# Which trench changes stop the copper?

**Lecturer:** An open rectangular trench has a Ta liner, inner width $w=$ 20 nm and depth $z$, with aspect ratio $\alpha=z/w=$ 4. Copper fills one end flush to the top. Which of these changes make it advance more strongly, which weaken it, and which turn it back?

1. The depth is halved.
2. Width and depth are both doubled.
3. The liner grows by 2 nm on both side walls and the floor.
4. The surface energy of copper is multiplied by 1.2, with the liner energies fixed.
5. The floor receives a coating that copper wets poorly.

**Student:** Before I predict anything, I want to know what drives the copper. Capillarity pulls it in, but the trench has no lid. Each new stretch of filling also creates new copper surface.

**Lecturer:** That competition is the whole criterion. Let $\gamma$ be the isotropic surface energy of copper, $\gamma_s$ that of the bare liner, and $\gamma_i$ the energy of the copper–liner interface, all per area. Lengthen the filling by $dL$. What changes?

**Student:** The top gains copper surface $w\,dL$. The floor and two walls exchange bare liner for interface over $(w+2z)\,dL$. But the front of the copper has a surface too.

**Lecturer:** The front moves along without changing shape, so its energy does not depend on $L$. I also take a wide reservoir with a flat surface, which gives up copper at no cost in surface energy. The copper is mobile, its contact lines are not pinned on smooth faces, and strain and grain-boundary energies are left out. Then

$$\frac{dE}{dL}=\gamma w+(\gamma_i-\gamma_s)(w+2z).$$

Young's law on the rigid liner, $\gamma_s-\gamma_i=\gamma\cos\theta$, defines the contact angle $\theta$, measured through the copper. The driving force along the trench is therefore

$$f=-\frac{dE}{dL}=\gamma\left[(w+2z)\cos\theta-w\right].$$

A positive $f$ means that advance lowers the energy. This gives

$$\boxed{\cos\theta>\frac{w}{w+2z}=\frac{1}{1+2\alpha}}$$

**Student:** You assumed a flat top. Why should the copper stay flush instead of sliding down the walls or spilling over?

**Lecturer:** The flat top has zero curvature, like the reservoir, so the two are in balance. Take $0<\theta<\pi/2$. A flat top meets the side wall at a right angle, which exceeds $\theta$, so the contact line is driven up to the rim. To spread over the field, which carries the same liner, the copper would have to make an angle of at least $\theta$ with that plane. The flat top makes an angle of zero with it. The rim holds the line.

**Student:** Then give me numbers for the unchanged trench.

**Lecturer:** I use an assumed contact angle of 80° and an assumed copper surface energy of 1.5 J/m². The numerical results belong to this model. At $\alpha=$ 4 the criterion is $\cos\theta>$ 0.111, or $\theta<$ 83.6°. The force is 105 eV/nm: that much energy is released per nanometre of advance. The copper advances.

## Change 1: half the depth

**Student:** A shallower trench needs less copper per length. I would expect it to fill more readily.

**Lecturer:** The amount of copper does not enter $f$, because the reservoir supplies it at no surface-energy cost. Compare the surfaces instead.

**Student:** The top keeps its width, so the cost stays. The walls lose half their height, so the gain shrinks. The force must fall.

**Lecturer:** That is the sign. For the size, the two walls together lose a length $z$ of wetted perimeter, where $z$ is the original depth:

$$\Delta f=-\gamma z\cos\theta .$$

The new force is −24.7 eV/nm. It is negative, so the copper retreats. The critical angle has dropped to 78.5°, below the assumed contact angle.

**Student:** So somewhere between the two depths the force vanishes.

**Lecturer:** Set $f=0$ and solve for the depth:

$$z_c=\frac{w}{2}\left(\frac{1}{\cos\theta}-1\right).$$

This is 47.6 nm, an aspect ratio of 2.38. At this width and contact angle, deeper trenches draw copper in and shallower ones expel it.

## Change 2: double width and depth

**Student:** By the same reasoning, a deeper trench pulls harder. Doubling everything should loosen the criterion.

**Lecturer:** You doubled the depth, but what happened to the top?

**Student:** It doubled too. Cost and gain grow by the same factor, so the critical angle stays put. Then size has no effect at all?

**Lecturer:** It has none on the sign of $f$. The force itself is proportional to length at fixed shape. For a scale factor $\lambda>0$,

$$f(\lambda w,\lambda z)=\lambda f(w,z).$$

With both lengths doubled, it rises to 211 eV/nm. The cross-section grows fourfold, however, so the force per cross-sectional area, $f/(wz)$, is halved. The larger trench has the larger total force and the smaller driving pressure.

## Change 3: a thicker liner

**Student:** Here I see a conflict. Thicker walls narrow the opening, which helps. A thicker floor makes the trench shallower, and you have just shown that this hurts.

**Lecturer:** Let the added thickness be $\delta$, with $\delta<w/2$ and $\delta<z$, and keep the rim at its old level and $\theta$ at its old value. The width becomes $w-2\delta$ and the depth $z-\delta$. Which effect wins in the aspect ratio?

**Student:** The width loses twice as much as the depth, and it was the smaller length to begin with. The aspect ratio should rise.

**Lecturer:** The algebra agrees:

$$\frac{z-\delta}{w-2\delta}-\frac{z}{w}=\frac{\delta(2z-w)}{w(w-2\delta)}.$$

This is positive for $\alpha>1/2$. Here the aspect ratio becomes 4.88, and the critical angle rises to 84.7°.

**Student:** A looser criterion means a larger force, then.

**Lecturer:** That does not follow. The criterion compares cost with gain as a ratio, while the force is their difference. The top loses twice the added thickness and the wetted perimeter four times that thickness, so

$$\Delta f=2\gamma\delta(1-2\cos\theta).$$

**Student:** So the force grows if $\cos\theta<1/2$, whatever the aspect ratio. With $\cos\theta>1/2$, a thicker liner would loosen the criterion in this trench and still reduce the force.

**Lecturer:** Correct. At the assumed angle $\cos\theta$ is 0.174, so both move upward together. The force goes from 105 to 130 eV/nm.

## Change 4: a larger copper surface energy

**Student:** This one looks easy. Your formula has $\gamma$ in front, so multiplying $\gamma$ by 1.2 multiplies the force by 1.2.

**Lecturer:** That would hold at fixed $\theta$. I fixed the liner energies $\gamma_s$ and $\gamma_i$. Can the contact angle stay the same?

**Student:** No. Young's law gives $\cos\theta=(\gamma_s-\gamma_i)/\gamma$, so the cosine falls as $\gamma$ rises. The gain from covering the liner is unchanged, and the open top costs more. The force falls.

**Lecturer:** Write it without the angle:

$$f=(\gamma_s-\gamma_i)(w+2z)-\gamma w,\qquad \Delta f=-w\,\Delta\gamma .$$

The contact angle rises to 81.7°, and the force drops to 67.9 eV/nm, which is 0.645 times its former value. The copper still advances.

**Student:** How far could $\gamma$ rise before it stops?

**Lecturer:** Until the top costs as much as the liner yields. With $\gamma$ and $\theta$ the original values, the limiting factor is

$$\frac{\gamma_c}{\gamma}=(1+2\alpha)\cos\theta,$$

which is 1.56 here. The critical angle has not moved, since it depends on $\alpha$ alone. The actual angle has moved towards it.

## Change 5: a poorly wetted floor

**Student:** The floor is a fraction 0.111 of the solid perimeter. Spoiling it should weaken the force a little and leave the direction alone.

**Lecturer:** A share of the perimeter does not settle the direction. What must the change in the floor's contribution be compared with?

**Student:** With the original net force, which is what remains after the top has been paid for. If the floor now costs energy, its cost adds to that of the top, and the walls have to pay for both.

**Lecturer:** Let the coating have contact angle $\theta_b$ and apply Young's law to each face:

$$f=\gamma\left[2z\cos\theta+w\cos\theta_b-w\right].$$

The change is $\Delta f=\gamma w(\cos\theta_b-\cos\theta)$, and the criterion for the walls becomes

$$\cos\theta>\frac{1-\cos\theta_b}{2\alpha}.$$

For an assumed $\theta_b$ of 120°, the walls need an angle below 79.2°. They have 80°, and the force is −20.7 eV/nm. The copper retreats.

**Student:** So the small floor does reverse it. Which floor angle would just balance the force?

**Lecturer:** Setting $f=0$ gives $\cos\theta_b=1-2\alpha\cos\theta$, hence $\theta_b=$ 113°. A floor with a smaller angle leaves the force positive.

## The answers side by side

**Student:** Let me collect them, with the actual wall angle beside the critical one.

| Trench | Wall angle (°) | Critical wall angle (°) | Force (eV/nm) | Direction |
|---|---:|---:|---:|---|
| Unchanged | 80 | 83.6 | 105 | Advance |
| Half depth | 80 | 78.5 | −24.7 | Retreat |
| Double width and depth | 80 | 83.6 | 211 | Advance |
| Thicker liner | 80 | 84.7 | 130 | Advance |
| Larger $\gamma$ | 81.7 | 83.6 | 67.9 | Advance |
| Poorly wetted floor | 80 | 79.2 | −20.7 | Retreat |

**Lecturer:** In every row the direction follows from comparing the two angles, and the size follows from the energy balance. Each change acts through the open top, the covered solid, or the energy gained per covered area.

On which side of the critical angle does each trench lie? The curves give the critical wall angle against aspect ratio for a uniform liner and for a floor coating with $\theta_b=$ 120°, and the copper advances where the trench's point lies below the curve that applies to it. The half-depth trench lies above the uniform-liner curve, while the unchanged, doubled and coated-floor trenches share a point between the two curves, so of these three only the one with the coated floor turns the copper back.

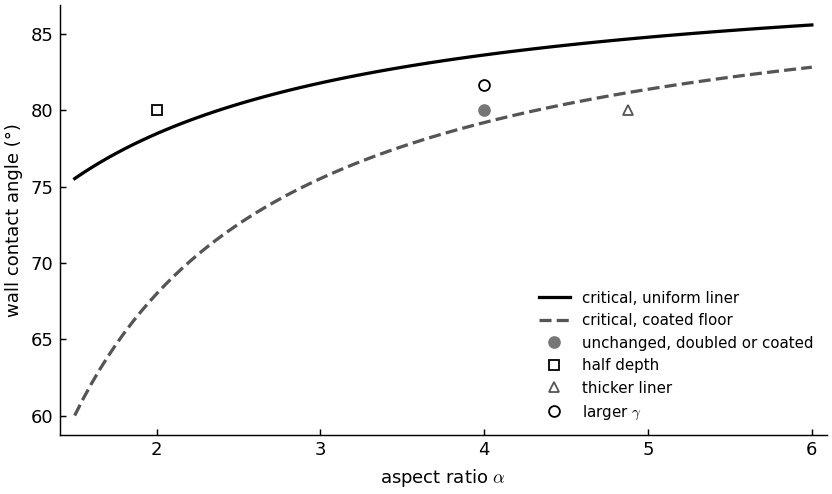

